# A third more current from the same traps

In charge pumping, a pulsed gate makes interface traps capture electrons from the channel and then holes from the body. Each completed pair carries one elementary charge across.

The figure is calculated for a silicon n-channel transistor at 300 K, with a gate pulse at 1 MHz. The trap density is uniform in energy across the gap, and all traps share the same energy-independent cross-sections. In panel (b), the colour gives the net number of electrons that one trap moves from channel to body per cycle.

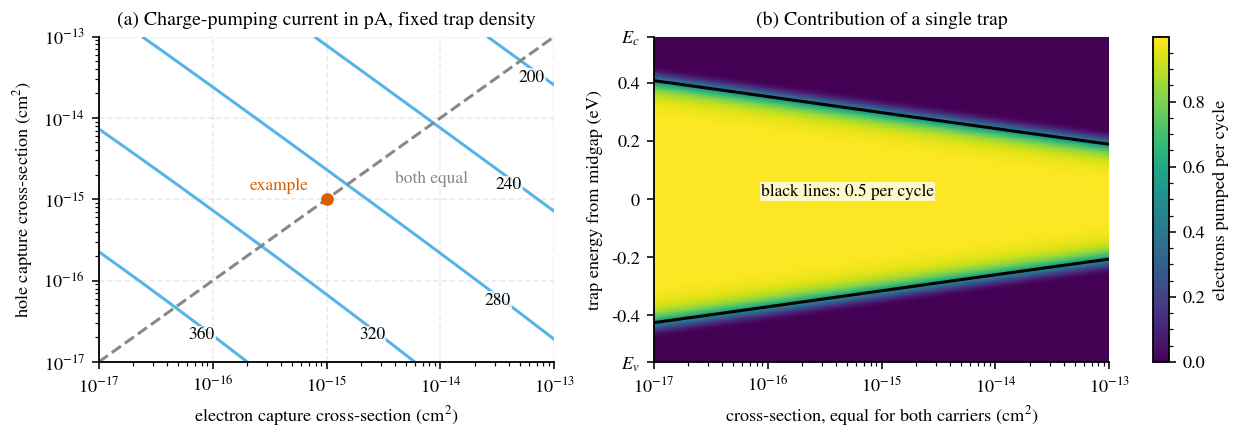

## Exercise

A process step raises the pumping current of this transistor from 240 to 320 pA. An independent measurement shows that the trap density has not changed. Assume that the electron and hole cross-sections are equal to each other, both before and after the step.

1. Did the cross-section rise or fall, and by what factor?
2. Two explanations are offered: (i) every trap transfers more charge per cycle; (ii) traps over a wider range of energies take part. Decide between them with panel (b), and check that your choice accounts for the size of the current change.
3. Estimate the change in energy range from the emission rate of a trapped electron, $e_n=\sigma v n_i e^{E/kT}$. Here $\sigma$ is the cross-section, $v$ the thermal velocity, $n_i$ the intrinsic carrier density and $E$ the trap energy from midgap. Use $kT=0.0259$ eV.

## Solution

**1.** Equal cross-sections confine us to the dashed line in panel (a). It meets the 240 pA contour near $9\times10^{-15}$ cm² and the 320 pA contour near $3\times10^{-16}$ cm². The cross-section **fell**, by a factor of about 30.

Many expect the reverse: a trap that captures more readily should pump more. That would hold if the traps were short of time to capture. Here, even at the smaller cross-section, a trap has some $5\times10^4$ opportunities to capture a carrier during each flat part of the pulse. One is enough, so a larger cross-section has almost nothing to add.

**2.** Go to these two cross-sections in panel (b) and compare the colours at midgap. They rule out explanation (i): a trap there has no room for a one-third improvement.

What differs is the vertical distance between the black lines. It is about 0.51 eV before the step and 0.68 eV after it. With a uniform trap density, the current should scale with this width:

$$\frac{0.68}{0.51}\approx1.33,\qquad \frac{320}{240}\approx1.33 .$$

Explanation (ii) accounts for the change. The soft colour edges make the black lines only an approximate boundary, but they affect this ratio very little.

Someone who held the cross-section fixed and converted current into trap density would have reported a third more traps.

**3.** The link is detailed balance: in equilibrium, capture and emission must cancel for each band separately. A trap that captures electrons quickly must therefore also emit them quickly.

While the gate voltage falls, there is an interval in which neither carrier is plentiful at the surface. An electron emitted to the conduction band during this interval returns to the channel, and its contribution is lost. The upper boundary lies roughly where $e_n$ times the length of the interval equals one. If that length is held fixed, $\sigma e^{E/kT}$ must stay constant along the boundary, so reducing $\sigma$ by 30 raises it by

$$kT\ln 30=0.0259\ \text{eV}\times3.40\approx0.088\ \text{eV}.$$

Holes obey the same rule at the lower boundary while the gate voltage rises. The total widening is then about 0.18 eV, against $0.68-0.51=0.17$ eV from the figure.

The small difference is close to the reading accuracy, but its sign is expected. With a smaller cross-section, electron capture stops earlier on the falling edge and hole capture starts later. The interval open to emission grows, which takes back a little of the gain. The rising edge behaves in the same way with the carriers exchanged.